\section{Finite-cycle selectivity with an etch delay}

A tungsten film and a titanium nitride film lie side by side and receive the same etch cycles from the first cycle on. The W film is the target. The TiN film is the stop film, and it starts with a passivating surface oxide. The model has three premises.
\begin{enumerate}
\item Each cycle removes a thickness $a>0$ of W, as long as W is left.
\item TiN under oxide loses nothing.
\item Each cycle that starts on bare TiN removes a thickness $b>0$ of TiN and leaves the surface bare.
\end{enumerate}
The selectivity after $N$ cycles is the ratio of accumulated losses,
\begin{equation}
S(N)=\frac{L_{\mathrm W}(N)}{L_{\mathrm{TiN}}(N)} .
\label{eq:def}
\end{equation}
Here $L_{\mathrm{TiN}}$ counts nitride alone and leaves out the oxide. Where $L_{\mathrm{TiN}}=0$ and $L_{\mathrm W}>0$, the convention is $S=\infty$. Both films are taken thick enough to last through the $N$ cycles, until the section on clearing the target drops this premise for W.

\subsection{Two surface states}

If the TiN surface had a single state and a fixed rule, it would lose the same thickness in every cycle, and there would be no delay. The smallest model with a delay therefore has two states, capped and bare. Let $c_k$ and $u_k$ be the weights of these states after $k$ cycles, with $c_k+u_k=1$. The cap is one oxide layer, and one cycle removes it. A cycle then acts as
\begin{equation}
\begin{pmatrix} c_{k+1}\\ u_{k+1}\end{pmatrix}
=T\begin{pmatrix} c_k\\ u_k\end{pmatrix},\qquad
T=\begin{pmatrix}0&0\\1&1\end{pmatrix},\qquad
\begin{pmatrix} c_0\\ u_0\end{pmatrix}=\begin{pmatrix}1\\0\end{pmatrix}.
\label{eq:two}
\end{equation}
Multiplication gives $T^2=T$, so $T^k=T$ for every $k\ge1$. Hence $u_0=0$ and $u_k=1$ for $k\ge 1$.

Cycle $k$ starts from the state left by cycle $k-1$, so it removes the thickness $b\,u_{k-1}$ of TiN. The sum over the cycles is
\begin{equation}
L_{\mathrm{TiN}}(N)=b\sum_{k=1}^{N}u_{k-1}=b(N-1),\qquad N\ge1 .
\end{equation}
The W loss is $aN$, and the selectivity follows:
\begin{equation}
S(1)=\infty,\qquad S(N)=\frac{a}{b}\,\frac{N}{N-1}\quad (N\ge2).
\label{eq:smallest}
\end{equation}
The first finite value is $S(2)=2a/b$, and the limit for large $N$ is $a/b$.

\subsection{The general statement}

Now let the cap consist of $n_d$ oxide layers, where $n_d$ is a positive integer, and let each cycle remove one layer. The surface has $n_d+1$ states, labelled by the number of layers left. Cycles $1$ to $n_d$ start on oxide, and every later cycle starts on bare nitride. Of $N>n_d$ cycles, $N-n_d$ therefore remove TiN, and
\begin{equation}
S(N)=\frac{aN}{b\,(N-n_d)},\qquad N>n_d,
\label{eq:general}
\end{equation}
while $S(N)=\infty$ for $1\le N\le n_d$. Setting $n_d=1$ returns Eq.~\eqref{eq:smallest}, so the two-state model is the general statement with the shortest delay.

The change from one cycle to the next is
\begin{equation}
S(N+1)-S(N)=-\frac{a}{b}\,\frac{n_d}{(N-n_d)(N+1-n_d)}<0 .
\label{eq:step}
\end{equation}
The selectivity thus falls with every cycle after the delay. It starts from the finite value
\begin{equation}
S(n_d+1)=(n_d+1)\,\frac{a}{b}
\end{equation}
and tends to $a/b$. If $N$ in Eq.~\eqref{eq:general} is replaced by a continuous variable, the expression diverges as this variable approaches $n_d$ from above. Whole cycles step over this divergence, from $S(n_d)=\infty$ to $S(n_d+1)$.

After the delay, $S$ falls although the losses per cycle stay constant. In each single cycle after the delay, the ratio of the two losses is $a/b$. The accumulated ratio is larger because the W loss includes $n_d$ cycles in which TiN lost nothing, and the share $n_d/N$ of these cycles shrinks as $N$ grows. The reciprocal shows this directly:
\begin{equation}
\frac{1}{S(N)}=\frac{b}{a}\left(1-\frac{n_d}{N}\right).
\label{eq:recip}
\end{equation}

The counting convention matters. Suppose that the oxide loss is added to the stop-film loss and that each oxide layer has the thickness $b$. The stop film then loses $bN$ in total, and the ratio is $a/b$ from the first cycle on. The enhancement in Eq.~\eqref{eq:general} belongs to the nitride loss.

\subsection{Numbers for the model}

Take the assumed losses $a=0.4$~nm and $b=0.1$~nm per cycle and an assumed delay of $n_d=4$ cycles. The results below belong to this model and are not measured properties of W or TiN. The steady ratio is $a/b=4$. The second column of the table is the two-state model with $n_d=1$, and the third is Eq.~\eqref{eq:general} with $n_d=4$. The last column, $S_q$, belongs to the model with a random delay that is solved further below.

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & $S$, $n_d=1$ & $S$, $n_d=4$ & $S_q$, $q=1/4$\\
\hline
2 & 8.000 & $\infty$ & 32.00\\
5 & 5.000 & 20.00 & 10.26\\
8 & 4.571 & 8.000 & 7.272\\
20 & 4.211 & 5.000 & 4.996\\
100 & 4.040 & 4.167 & 4.167\\
\hline
\end{tabular}
\end{center}

A required selectivity $S_*>a/b$ limits the number of cycles. The condition $aN\ge S_*b(N-n_d)$ gives
\begin{equation}
N\le \frac{n_d\,S_*}{S_*-a/b}.
\label{eq:nmax}
\end{equation}
For $S_*=6$ the bound is 12 cycles. A requirement $S_*\le a/b$ sets no bound, since $S(N)>a/b$ for every $N$.

Two finite selectivities $S_1=S(N_1)$ and $S_2=S(N_2)$, with $N_1\ne N_2$, determine both parameters of the curve. Equation~\eqref{eq:recip} gives $N_i/S_i=(b/a)(N_i-n_d)$. Subtracting the two relations, and then eliminating $b/a$, yields
\begin{equation}
\frac{a}{b}=\frac{N_2-N_1}{N_2/S_2-N_1/S_1},\qquad
n_d=\frac{N_1N_2\,(S_2-S_1)}{N_1S_2-N_2S_1}.
\label{eq:inverse}
\end{equation}
The entries of the third column at $N_1=8$ and $N_2=20$ return $a/b=4$ and $n_d=4$, the values put in.

\subsection{Clearing the target}

Let the W film have the finite thickness $H=aN_c$, with an integer $N_c>n_d$. It is cleared after $N_c$ cycles, and by then the TiN has lost $b(N_c-n_d)$. For $H=8$~nm the model gives $N_c=20$ and a TiN loss of 1.60 nm. The same cycles on initially bare TiN would remove 2 nm. The difference is $b\,n_d$, whatever the value of $N_c$.

If $m$ further cycles follow, the W loss stays at $H$ while the TiN loss grows. Equation~\eqref{eq:def} becomes
\begin{equation}
S_{\mathrm{over}}(m)=\frac{a}{b}\,\frac{N_c}{N_c+m-n_d}.
\label{eq:over}
\end{equation}
This ratio is above $a/b$ for $m<n_d$, equal to it for $m=n_d$, and below it for $m>n_d$. The oxide therefore offsets $n_d$ cycles of overetch, measured against the steady ratio. With $m=10$ the model gives $S_{\mathrm{over}}=3.08$, which is below $a/b$.

\subsection{A delay that differs from place to place}

Equation~\eqref{eq:general} rests on one delay shared by the whole TiN surface. The two-state model can test this premise. Let the surface consist of patches, and let a cycle that starts on a capped patch remove its cap with probability $q$, where $0<q\le1$, independently of earlier cycles. The weights $c_k$ and $u_k$ are now probabilities, and the matrix is
\begin{equation}
T_q=\begin{pmatrix}1-q&0\\ q&1\end{pmatrix}.
\end{equation}
The first row gives $c_k=(1-q)^k$, hence $u_k=1-(1-q)^k$. The expected TiN loss is a geometric sum,
\begin{equation}
\langle L_{\mathrm{TiN}}(N)\rangle
=b\sum_{k=1}^{N}\left[1-(1-q)^{k-1}\right]
=b\left[N-\frac{1-(1-q)^N}{q}\right].
\label{eq:randomloss}
\end{equation}
Define $S_q(N)=aN/\langle L_{\mathrm{TiN}}(N)\rangle$. For $q=1$ this is Eq.~\eqref{eq:smallest} again.

The number of cycles needed to remove the cap of a patch has the mean $1/q$. To compare a random delay with a shared one of the same mean, set $q=1/n_d$ with $n_d\ge2$. For $N>n_d$,
\begin{equation}
\frac{S_q(N)}{S(N)}=\frac{N-n_d}{N-n_d+n_d\,(1-1/n_d)^N}<1 .
\label{eq:ratio}
\end{equation}
The random delay gives the lower selectivity because patches that lose their caps early lose nitride early, while patches that keep their caps longer than $N$ cycles cannot have a negative loss to balance them. At $N=5$ the ratio in Eq.~\eqref{eq:ratio} is 0.513.

For $2\le N\le n_d$ the difference is one of kind. The shared delay gives $S=\infty$ up to $N=n_d$. The random delay gives the finite value $S_q(2)=2a/(bq)$ after two cycles, which is 32 for the parameters of the table. As $N$ grows, $(1-1/n_d)^N$ tends to zero, the ratio in Eq.~\eqref{eq:ratio} tends to one, and both selectivities tend to $a/b$. The steady ratio thus does not depend on how the delay is distributed in this comparison, whereas the selectivity after a finite number $N\ge2$ of cycles does.

The plot below compares $S(N)$ for the shared delay $n_d=4$ with $S_q(N)$ for $q=1/4$, from $N=5$ on, with $a=0.4$~nm and $b=0.1$~nm held fixed; only whole $N$ have a meaning, and the lines join these values. The random delay gives the lower curve, and the gap is widest just after the shared delay ends. Both curves then fall towards the steady ratio $a/b=4$ and become hard to tell apart.

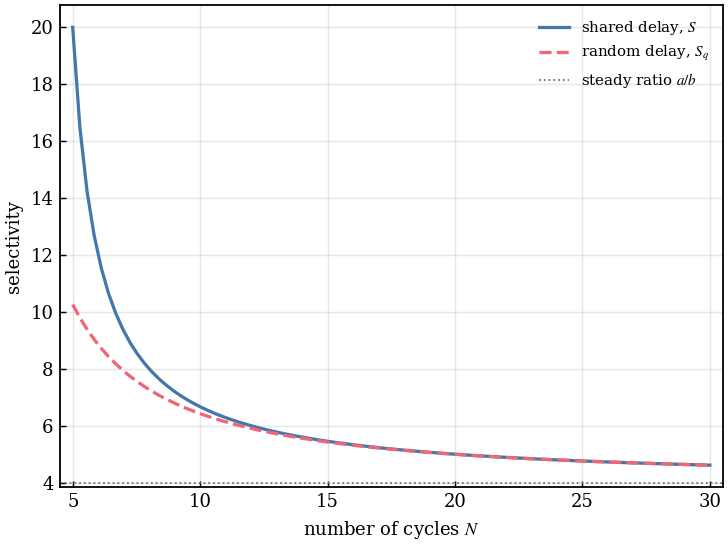

